\textbf{Problem.} A boron base is to be formed in n-type silicon of uniform donor concentration $N_B=10^{16}\,\mathrm{cm^{-3}}$, with surface concentration $N_s=5 \times 10^{18}\,\mathrm{cm^{-3}}$ and junction depth $x_j=2\,\mu\mathrm{m}$. A predeposition of duration $t_1$ holds the surface at an assumed $N_0=2 \times 10^{20}\,\mathrm{cm^{-3}}$, with an assumed diffusivity $D_1=2 \times 10^{-15}\,\mathrm{cm^2/s}$. A drive-in of duration $t_2$ follows, with an assumed $D_2=3 \times 10^{-13}\,\mathrm{cm^2/s}$.
(a) Design both steps, treating the predeposited layer as a sheet of zero thickness, and identify where this assumption enters.
(b) Find the profile without it.
(c) Derive the first correction to the profile and to the recipe.
(d) Evaluate the correction.

\subsection*{Premises}

The silicon fills $x\ge 0$ and initially contains no boron. In each step the diffusivity is constant and independent of concentration. The surface does not move, and during the drive-in it is impermeable. The junction lies where the boron concentration $N$ equals $N_B$, and $N_B<N_s<N_0$. All numerical results belong to this model.

With the variable $s=\int_0^t D\,dt'$, both steps obey $\partial_sN=\partial_x^2N$. Write $a=D_1t_1$ and $b=D_2t_2$.

\subsection*{(a) The sheet design}

During the predeposition, $0<s\le a$, the profile is $N=N_0\,\mathrm{erfc}[x/(2\sqrt{s})]$. The inward flux per unit $s$ and the total dose are
\begin{equation}
j(s)=-\partial_xN\big|_{x=0}=\frac{N_0}{\sqrt{\pi s}},\qquad
Q=\int_0^a j\,ds=2N_0\sqrt{\frac{a}{\pi}} .
\label{eq:dose}
\end{equation}
A unit dose placed at an impermeable surface spreads, after an interval $s$, into
\begin{equation}
G(x,s)=\frac{e^{-x^2/4s}}{\sqrt{\pi s}} .
\end{equation}
\emph{The assumption enters here:} the whole dose is placed at $x=0$ at the start of the drive-in, so that the final profile is $N=Q\,G(x,b)$. The two targets then read $N_s=(2N_0/\pi)\sqrt{a/b}$ and $N_B=N_s e^{-x_j^2/4b}$. Their solution, marked by the subscript $0$, is
\begin{equation}
b_0=\frac{x_j^2}{4L},\qquad a_0=\varepsilon_0b_0,\qquad
L=\ln\frac{N_s}{N_B},\qquad
\varepsilon_0=\frac{\pi^2}{4}\left(\frac{N_s}{N_0}\right)^2 .
\label{eq:design}
\end{equation}

\subsection*{(b) The profile without the assumption}

The two steps together form one linear problem with a prescribed surface flux: $j(s)$ for $s<a$, and zero afterwards. The portion $j\,ds$ that enters at $s$ spreads over the interval $b+a-s$, whereas the sheet assumption gives every portion the interval $b$. Superposition yields
\begin{equation}
N(x)=\int_0^a j(s)\,G(x,b+a-s)\,ds .
\label{eq:sum}
\end{equation}
The substitution $s=(a+b)\sin^2\theta$ turns $ds/\sqrt{s(a+b-s)}$ into $2\,d\theta$, so
\begin{equation}
N(x)=\frac{2N_0}{\pi}\int_0^{\theta_0}
\exp\left[-\frac{x^2}{4(a+b)\cos^2\theta}\right]d\theta,
\qquad \tan\theta_0=\sqrt{\frac{a}{b}} .
\label{eq:full}
\end{equation}
At the surface $N(0)=2N_0\theta_0/\pi$. The target $N(0)=N_s$ therefore requires $\theta_0=\sqrt{\varepsilon_0}$, that is,
\begin{equation}
\frac{a}{b}=\tan^2\sqrt{\varepsilon_0} .
\label{eq:ratio}
\end{equation}
At this $\theta_0$, $N(x_j)$ rises monotonically from $0$ to $N_s$ as $a+b$ grows. The condition $N(x_j)=N_B$ thus has one root $a+b$, which completes the full design.

\subsection*{(c) The first correction}

Expand $G$ in Eq.~\eqref{eq:sum} to first order in the extra interval $a-s$. Its dose-weighted mean and the required derivative are
\begin{equation}
\frac{1}{Q}\int_0^a (a-s)\,j(s)\,ds=\frac{2a}{3},\qquad
\frac{\partial G(x,b)}{\partial b}=\frac{z-\tfrac12}{b}\,G(x,b),
\label{eq:mean}
\end{equation}
where $z=x^2/4b$. With $\varepsilon=a/b$, at fixed $z$,
\begin{equation}
N(x)=Q\,G(x,b)\left[1+\frac{\varepsilon}{3}(2z-1)+O(\varepsilon^2)\right].
\label{eq:first}
\end{equation}
The target depth corresponds to $z=L$. A small relative correction throughout the base therefore requires $\varepsilon L\ll1$ as well as $\varepsilon\ll1$.

\emph{Errors of the uncorrected recipe.} Run the recipe of Eq.~\eqref{eq:design}, and let $\delta$ denote the result minus the target. Setting $z=0$ and $z=L$ in Eq.~\eqref{eq:first} gives, to first order,
\begin{equation}
\frac{\delta N_s}{N_s}=-\frac{\varepsilon_0}{3},\qquad
\frac{\delta N(x_j)}{N_B}=\frac{\varepsilon_0}{3}(2L-1).
\label{eq:errors}
\end{equation}
The junction moves to the point where $e^{L-z}[1+\varepsilon_0(2z-1)/3]=1$, namely $z=L+\varepsilon_0(2L-1)/3$. Since $x\propto\sqrt z$,
\begin{equation}
\frac{\delta x_j}{x_j}=\frac{\varepsilon_0}{3}\left(1-\frac{1}{2L}\right).
\label{eq:shift}
\end{equation}
The surface concentration falls short, and for $L>1/2$ the junction is too deep.

\emph{Corrected recipe.} By Eq.~\eqref{eq:mean}, the first-order profile equals $Q\,G(x,b+2a/3)$ up to terms of order $\varepsilon^2$. This is the Gaussian of part (a) with $b$ replaced by $b+2a/3$. The targets therefore fix $b+2a/3=b_0$ and the same dose as before, $Q=N_s\sqrt{\pi b_0}$. Hence
\begin{equation}
D_1t_1=a_0\left[1+O(\varepsilon_0^2)\right],\qquad
D_2t_2=b_0\left[1-\frac{2}{3}\varepsilon_0+O(\varepsilon_0^2)\right].
\label{eq:corrected}
\end{equation}
To first order the predeposition is unchanged, and $D_2t_2$ is reduced by two thirds of $D_1t_1$. The resulting ratio $a/b=\varepsilon_0+\tfrac23\varepsilon_0^2+\dots$ agrees with the expansion of Eq.~\eqref{eq:ratio}.

\subsection*{(d) Size for the boron base}

The data give $L=6.21$, $\varepsilon_0=0.00154$ and $\varepsilon_0L=0.00958$, so both conditions of part (c) are met. The sheet design is
\begin{align}
a_0&=2.48 \times 10^{-12}\,\mathrm{cm^2}, & t_1&=1240\,\mathrm{s},\\
b_0&=1.61 \times 10^{-9}\,\mathrm{cm^2}, & t_2&=5360\,\mathrm{s},
\end{align}
with dose $Q=3.55 \times 10^{14}\,\mathrm{cm^{-2}}$. By Eqs.~\eqref{eq:errors} and \eqref{eq:shift}, this recipe leaves the surface concentration low by $0.0514\,\%$, the concentration at the target depth high by $0.588\,\%$, and the junction too deep by $0.945\,\mathrm{nm}$, less than one part in a thousand. Equation~\eqref{eq:corrected} removes these errors to first order by shortening the drive-in by $5.51\,\mathrm{s}$.

The table compares the first-order results with numerical roots of Eq.~\eqref{eq:full}, for the specified base and for two higher surface targets at the same $N_0$, $N_B$ and $x_j$. It lists the junction error of the uncorrected recipe and the change in $b$ needed to meet both targets.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & & \multicolumn{2}{c}{$\delta x_j$ (nm)} & \multicolumn{2}{c}{$(b-b_0)/b_0$ (\%)}\\
$N_s$ ($\mathrm{cm^{-3}}$) & $\varepsilon_0$ & first order & full & first order & full\\
\hline
$5 \times 10^{18}$ & $0.00154$ & $0.945$ & $0.945$ & $-0.103$ & $-0.103$\\
$2 \times 10^{19}$ & $0.0247$ & $15.4$ & $15.4$ & $-1.64$ & $-1.66$\\
$5 \times 10^{19}$ & $0.154$ & $96.8$ & $99.1$ & $-10.3$ & $-10.8$\\
\hline
\end{tabular}
\end{center}

The first-order fractional shortening of the drive-in, $2\varepsilon_0/3=(\pi^2/6)(N_s/N_0)^2$, is independent of the junction depth and of both diffusivities. It reaches $1\,\%$ at $N_s/N_0=0.0780$; the specified base, with $N_s/N_0=0.0250$, lies below this threshold.

The surface target $N_s$ is varied in the figure, which compares the fractional shortening of the drive-in in the full design with the first-order value $2\varepsilon_0/3$, at fixed $N_0=2 \times 10^{20}\,\mathrm{cm^{-3}}$ and $N_B=10^{16}\,\mathrm{cm^{-3}}$. The first-order line grows as $N_s^2$ and crosses $1\,\%$ at $N_s=1.56 \times 10^{19}\,\mathrm{cm^{-3}}$. The full result follows it closely well beyond this threshold: at $N_s=5 \times 10^{19}\,\mathrm{cm^{-3}}$ the required shortening is $10.8\,\%$, against $10.3\,\%$ to first order.

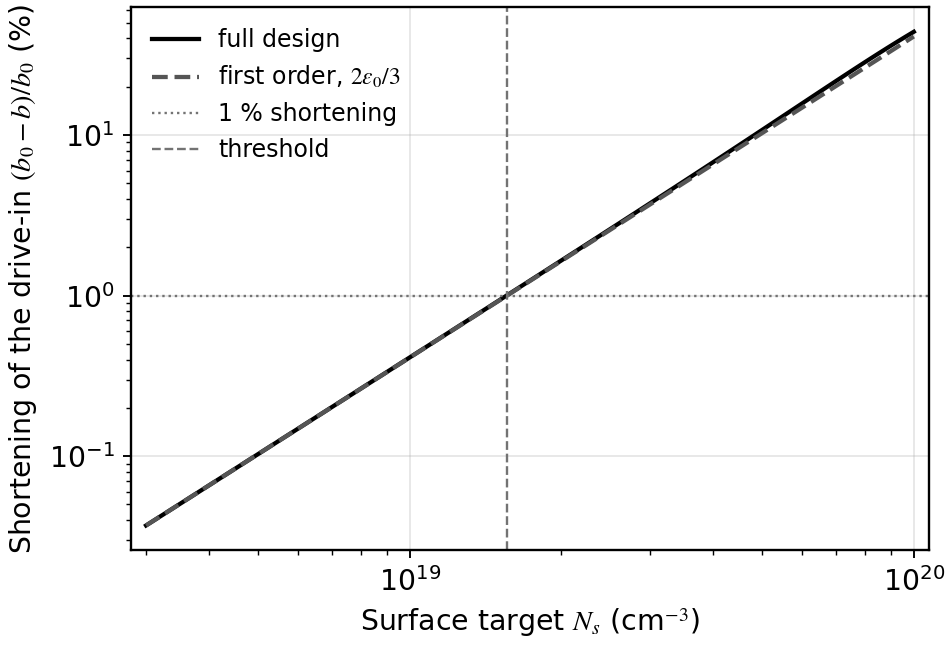

